Dear colleague,

The smallest conversion loss of your GaAs Schottky mixer at 600 GHz can be built up in six problems. Each solution stands directly behind its problem.

These are the premises. The junction obeys $I=I_s[\exp(V/U)-1]$, with $U=nk_BT/q$, ideality factor $n$ and saturation current $I_s$. Bias and pump put the voltage $V_0+V_p\cos\omega_pt$ across the junction, with $V_p>0$, and pump harmonics are shorted there. The intermediate frequency (IF) is $\omega_0$, with $0<2\omega_0<\omega_p$, and the signal lies at $\omega_s=\omega_p+\omega_0$. The image $\omega_p-\omega_0$ and all higher sidebands are shorted across the junction. Amplitudes are complex peak values with time factor $e^{+\mathrm{i}\omega t}$. The loss $L$ is the available signal power divided by the power delivered to the IF load, so a larger $L$ is worse.

\section*{Problem 1: the pumped conductance}

Find the Fourier coefficients of the differential conductance $g(t)=dI/dV$ and its link to the direct current.

\textbf{Solution.} Differentiate the diode law and insert the pumped voltage. With $x=V_p/U$ and $\theta=\omega_pt$,
\begin{equation}
g=\frac{I_s}{U}e^{V_0/U}e^{x\cos\theta}
=g_0+2\sum_{k\ge1}g_k\cos k\theta .
\end{equation}
The integral representation of the modified Bessel functions,
\begin{equation}
I_k(x)=\frac1\pi\int_0^\pi e^{x\cos\theta}\cos k\theta\,d\theta ,
\end{equation}
gives
\begin{equation}
g_k=\frac{I_s}{U}e^{V_0/U}I_k(x),\qquad
\eta\equiv\left(\frac{g_1}{g_0}\right)^2=\left(\frac{I_1(x)}{I_0(x)}\right)^2 .
\label{eq:eta}
\end{equation}
The ratio $I_1/I_0$ is the mean of $\cos\theta$ under the positive weight $e^{x\cos\theta}$, so it is below 1. Its derivative with respect to $x$ is the variance of $\cos\theta$ under the same weight, which is positive. The ratio vanishes at $x=0$. Hence $0<\eta<1$ for $x>0$, and $\eta$ grows with the pump.

Averaging the diode law over a pump period gives the direct current
\begin{equation}
I_{dc}=I_s\left[e^{V_0/U}I_0(x)-1\right]=Ug_0-I_s .
\label{eq:dc}
\end{equation}
At fixed pump amplitude, the direct current therefore sets $g_0$ and leaves $\eta$ unchanged.

\section*{Problem 2: from time dependence to a two-port}

Relate the small currents at signal and IF to the voltages at these two frequencies.

\textbf{Solution.} The shorts leave the small voltage
\begin{equation}
v(t)=\mathrm{Re}\left[Ae^{\mathrm{i}\omega_st}+Be^{\mathrm{i}\omega_0t}\right].
\end{equation}
The small current is $g(t)v(t)$. The mean conductance $g_0$ keeps each frequency in place. The term $2g_1\cos\omega_pt=g_1(e^{\mathrm{i}\omega_pt}+e^{-\mathrm{i}\omega_pt})$ carries $B$ up to $\omega_s$ and $A$ down to $\omega_0$. A complex-conjugate term could reach either frequency if $2\omega_0$ were a multiple of $\omega_p$, which the condition $0<2\omega_0<\omega_p$ excludes. The current amplitudes into the junction are therefore
\begin{equation}
\begin{pmatrix}J_s\\J_0\end{pmatrix}=
\begin{pmatrix}g_0&g_1\\g_1&g_0\end{pmatrix}
\begin{pmatrix}A\\B\end{pmatrix}.
\label{eq:twoport}
\end{equation}

\section*{Problem 3: the best IF load}

Connect a load conductance $G_L>0$ at the IF and match the signal source. Find the smallest loss of the junction alone.

\textbf{Solution.} The load requires $J_0=-G_LB$. The second row of (\ref{eq:twoport}) then gives $B=-g_1A/(g_0+G_L)$, and the first row gives the input conductance
\begin{equation}
G=\frac{J_s}{A}=g_0-\frac{g_1^2}{g_0+G_L}.
\label{eq:gin}
\end{equation}
A matched source delivers its available power to $G$. The loss is therefore $L_j=G|A|^2/(G_L|B|^2)$. With $y=G_L/g_0$ this becomes
\begin{equation}
L_j=\frac{(1+y)(1+y-\eta)}{\eta y}.
\end{equation}
Set $s=\sqrt{1-\eta}$, expand the numerator and complete the square:
\begin{equation}
L_j=\frac{(1+s)^2}{\eta}+\frac{(y-s)^2}{\eta y}.
\label{eq:square}
\end{equation}
The second term is never negative and vanishes at $y=s$. The minimum is
\begin{equation}
L_{\min}=\frac{\left[1+\sqrt{1-\eta}\right]^2}{\eta}=\frac{1+s}{1-s},
\label{eq:lmin}
\end{equation}
where the last form uses $\eta=(1-s)(1+s)$. At this load, (\ref{eq:gin}) reduces to $G=sg_0$. Signal port and IF port then both call for the resistance
\begin{equation}
R=\frac1{g_0\sqrt{1-\eta}} .
\label{eq:r}
\end{equation}
Since $\eta$ grows with $x$, $s$ falls and so does $L_{\min}$: a stronger pump lowers the loss.

\section*{Problem 4: strong pump}

Find how $L_{\min}$ approaches its limit as $x\to\infty$.

\textbf{Solution.} The large-argument expansion of the Bessel functions is
\begin{equation}
I_k(x)=\frac{e^x}{\sqrt{2\pi x}}\left[1-\frac{4k^2-1}{8x}+O(x^{-2})\right].
\end{equation}
Dividing the cases $k=1$ and $k=0$ gives $I_1/I_0=1-1/(2x)+O(x^{-2})$. Squaring gives $1-\eta=1/x+O(x^{-2})$, so $s=x^{-1/2}+O(x^{-3/2})$. Expanding (\ref{eq:lmin}) as $1+2s+2s^2+O(s^3)$ yields
\begin{equation}
L_{\min}=1+\frac2{\sqrt x}+\frac2x+O(x^{-3/2}).
\label{eq:strong}
\end{equation}
The loss tends to 1, so in this limit the available signal power reaches the IF load in full. The full formula and the truncated forms compare as follows.

\begin{center}
\begin{tabular}{cccc}
$x$ & $L_{\min}$ & $1+2/\sqrt{x}$ & $1+2/\sqrt{x}+2/x$\\ \hline
4 & 3.03 & 2.00 & 2.50\\
25 & 1.50 & 1.40 & 1.48\\
100 & 1.22 & 1.20 & 1.22
\end{tabular}
\end{center}

In all three rows the leading form lies below the full result. For a design value, use (\ref{eq:lmin}).

\section*{Problem 5: series resistance and capacitance}

Place a constant capacitance $C_j$ across the junction and a resistance $R_s$ in series with it in the signal branch. The IF branch connects directly to the junction, and the susceptance of its load cancels that of $C_j$ at $\omega_0$, leaving the real conductance $G_L$. Find the total loss and its minimum at fixed $x$.

\textbf{Solution.} At the signal frequency the current through $R_s$ is $(G+\mathrm{i}\omega_sC_j)A$. The power lost in $R_s$ is $\frac12R_s(G^2+\omega_s^2C_j^2)|A|^2$, and the power entering the pumped conductance is $\frac12G|A|^2$. A source conjugately matched to the whole branch supplies their sum. Its available power therefore exceeds the power entering the conductance by the factor
\begin{equation}
F=1+R_sG+\frac{\omega_s^2C_j^2R_s}{G}.
\label{eq:f}
\end{equation}
The total loss is $L=FL_j$. For the load of Problem 3, $G=1/R$ and
\begin{equation}
L=L_{\min}\left(1+\frac{R_s}{R}+\omega_s^2C_j^2R_sR\right).
\label{eq:total}
\end{equation}

One freedom remains: the bias scales $g_0$, and with it $R$, at fixed $x$. Completing the square in (\ref{eq:f}) gives
\begin{equation}
F=1+2\omega_sC_jR_s+\frac{R_s(G-\omega_sC_j)^2}{G}.
\end{equation}
Hence $F\ge1+2\omega_sC_jR_s$ for every $G>0$, while (\ref{eq:square}) gives $L_j\ge L_{\min}$ for every $G_L>0$. Both bounds are met together when $G_L=sg_0$ and $sg_0=\omega_sC_j$. The minimum over bias and IF load conductance is therefore
\begin{equation}
L_{\rm opt}=\frac{1+s}{1-s}\left(1+2\omega_sC_jR_s\right),
\qquad R=\frac1{\omega_sC_j}.
\label{eq:opt}
\end{equation}
With the cutoff frequency $f_c=1/(2\pi R_sC_j)$ and the signal frequency $f_s=\omega_s/2\pi$, the bracket reads $1+2f_s/f_c$.

\section*{Problem 6: your mixer}

Take $C_j=$ 2 fF, $R_s=$ 12 ohm, a signal at 600 GHz and a temperature of 300 K. Complete the model with an assumed ideality factor of 1.2, an assumed pump amplitude of 0.3 V across the junction and an assumed saturation current of 0.01 pA. Find the loss and the settings that reach it.

\textbf{Solution.} Start with the pump. The voltage scale is $U=$ 31.0 mV, so $x=$ 9.67. Equation (\ref{eq:eta}) gives $\eta=$ 0.896, hence $s=$ 0.322. From (\ref{eq:lmin}) the junction alone has
\begin{equation}
L_{\min}=\text{1.95},
\end{equation}
or 2.90 dB. The leading strong-pump form would give 1.64, which is too low at this pump level.

Next come the parasitics. The cutoff frequency is 6.63 THz, and $\omega_sC_jR_s=$ 0.0905. The factor in (\ref{eq:opt}) is 1.18, which adds 0.722 dB. The total is
\begin{equation}
L_{\rm opt}=\text{2.30},
\end{equation}
or 3.62 dB. In decibels, the pumped junction contributes more than the parasitics.

The settings follow from $R=1/(\omega_sC_j)=$ 133 ohm. This is the resistance to present at the IF, after the susceptance of $C_j$ has been tuned out. At the signal frequency the diode branch has the impedance
\begin{equation}
Z=R_s+\frac{1}{\omega_sC_j(1+\mathrm{i})}=R_s+\frac{R}{2}-\mathrm{i}\frac{R}{2}.
\end{equation}
The source must present the complex conjugate: a resistance of 78.3 ohm in series with an inductive reactance of 66.3 ohm.

The bias follows from $g_0=1/(sR)$ and (\ref{eq:dc}). The direct current under pump is 0.727 mA. Solving (\ref{eq:dc}) for the voltage,
\begin{equation}
V_0=U\ln\frac{I_{dc}+I_s}{I_sI_0(x)},
\end{equation}
gives a junction bias of 0.539 V.

The bias tolerance can also be calculated. Suppose $I_{dc}+I_s$ is halved or doubled at fixed $x$, and source and load are matched again to the new $R$. One parasitic term in (\ref{eq:total}) doubles and the other halves, so the bracket becomes $1+\frac52\omega_sC_jR_s$ in both cases. The loss rises by 0.163 dB. By (\ref{eq:dc}), such a change corresponds to a shift of $V_0$ by $U\ln2=$ 21.5 mV down or up.

The bias tolerance is illustrated by plotting the total loss (\ref{eq:total}) against the direct current for three pump amplitudes, with source and load matched again at each current. The signal frequency of 600 GHz, $C_j=$ 2 fF, $R_s=$ 12 ohm, the temperature, the ideality factor and the saturation current are held fixed. Each curve has a broad minimum, and a stronger pump lowers it and moves it to a higher current.

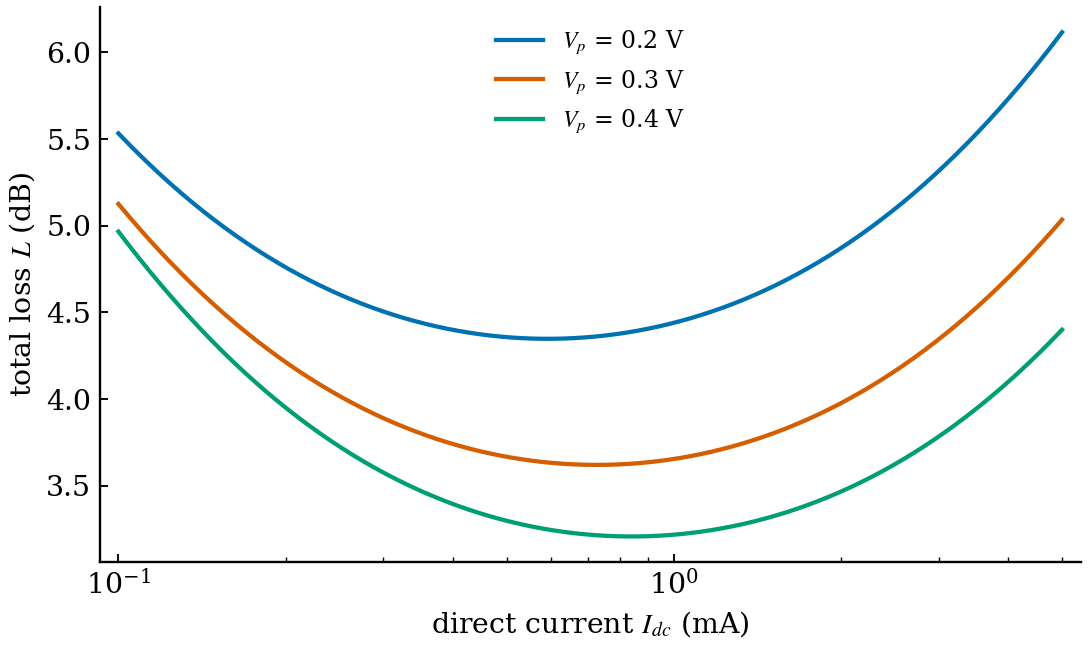

These values hold for the stated model with its assumed ideality factor, pump amplitude and saturation current. If you measure a different ideality factor or junction pump amplitude, recompute $x$ first; (\ref{eq:eta}), (\ref{eq:opt}) and (\ref{eq:dc}) then give the new loss and current.